A trap is a defect in a semiconductor that can hold an electron and later release it. Apply a small alternating voltage to a metal–semiconductor contact, and some traps fill and empty in time with it. If they lag behind, energy is lost. The curves below are calculated for a silicon-like material containing one kind of trap. They show how that loss reveals the trap's depth, the energy $E$ needed to free an electron.

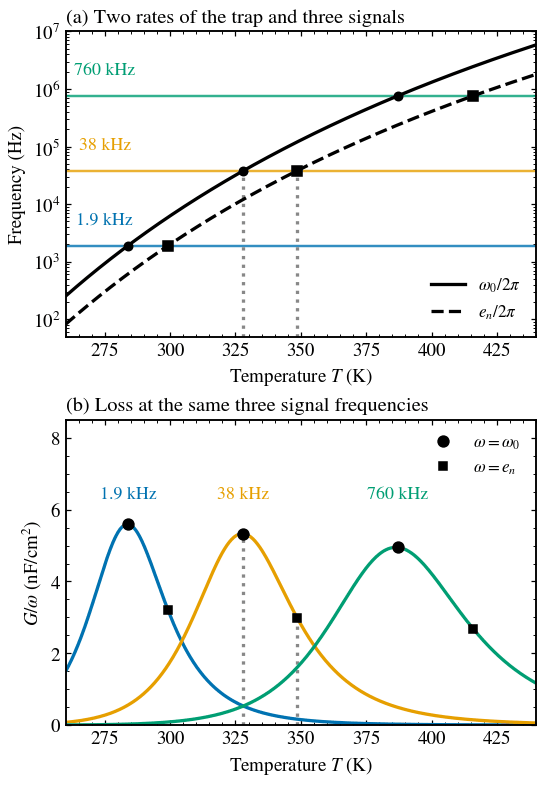

**Step 1: one signal.** Start with the orange curve in (b). It shows the loss $G/\omega$, where $G$ is the conductance per area and $\omega$ is $2\pi$ times the signal frequency. On the cold side the traps are too slow to respond. On the hot side they keep up almost perfectly. The loss is large only in between, where they respond but late.

**Step 2: the trap's own rate.** Follow the left dotted line from the orange peak up into (a). It ends where the orange signal meets the solid curve, $\omega_0/2\pi$. This curve is the response rate of the traps, so a peak marks the temperature at which signal and response match.

**Step 3: three signals.** Each peak now supplies one point on the solid curve. Heat frees electrons at a rate proportional to $T^2e^{-E/k_BT}$, with $k_B$ Boltzmann's constant, and $\omega_0$ follows nearly the same law. Two peaks are therefore enough to find $E$. The blue one lies near 284 K and the teal one near 387 K, with frequencies a factor of 400 apart:

$$E\approx k_B\,\frac{\ln 400-2\ln(387/284)}{1/284-1/387}$$

In units of kelvin, the fraction is $5.37/(9.37\times10^{-4})$. Multiplying by $k_B=8.617\times10^{-5}$ eV/K gives $E\approx0.49$ eV. Try the blue and orange peaks yourself; they should give nearly the same depth.

**Step 4: the dashed curve.** This is $e_n/2\pi$, where $e_n$ is the rate at which a filled trap releases its electron. Go back to the left dotted line in (a) and read the dashed curve where the line crosses it. Divide 38 kHz by your reading.

The answer is more than 2. A factor of 2 arises because the responding traps capture electrons as fast as they release them, and both processes help restore balance. The rest arises because the trapped charge shifts the edge of the electron-depleted layer, which speeds up the response.

**Step 5: what the gap changes.** On the logarithmic axis, the solid and dashed curves run almost parallel. Their ratio hardly changes with temperature, so it nearly cancels when two peaks are compared, and the depth survives. The trap's capture cross-section, its effective target area for electrons, sets the height of the dashed curve. Put $\omega_0$ in place of $e_n$, and that area comes out too large by the factor you just found.

Time and hardware: the run behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
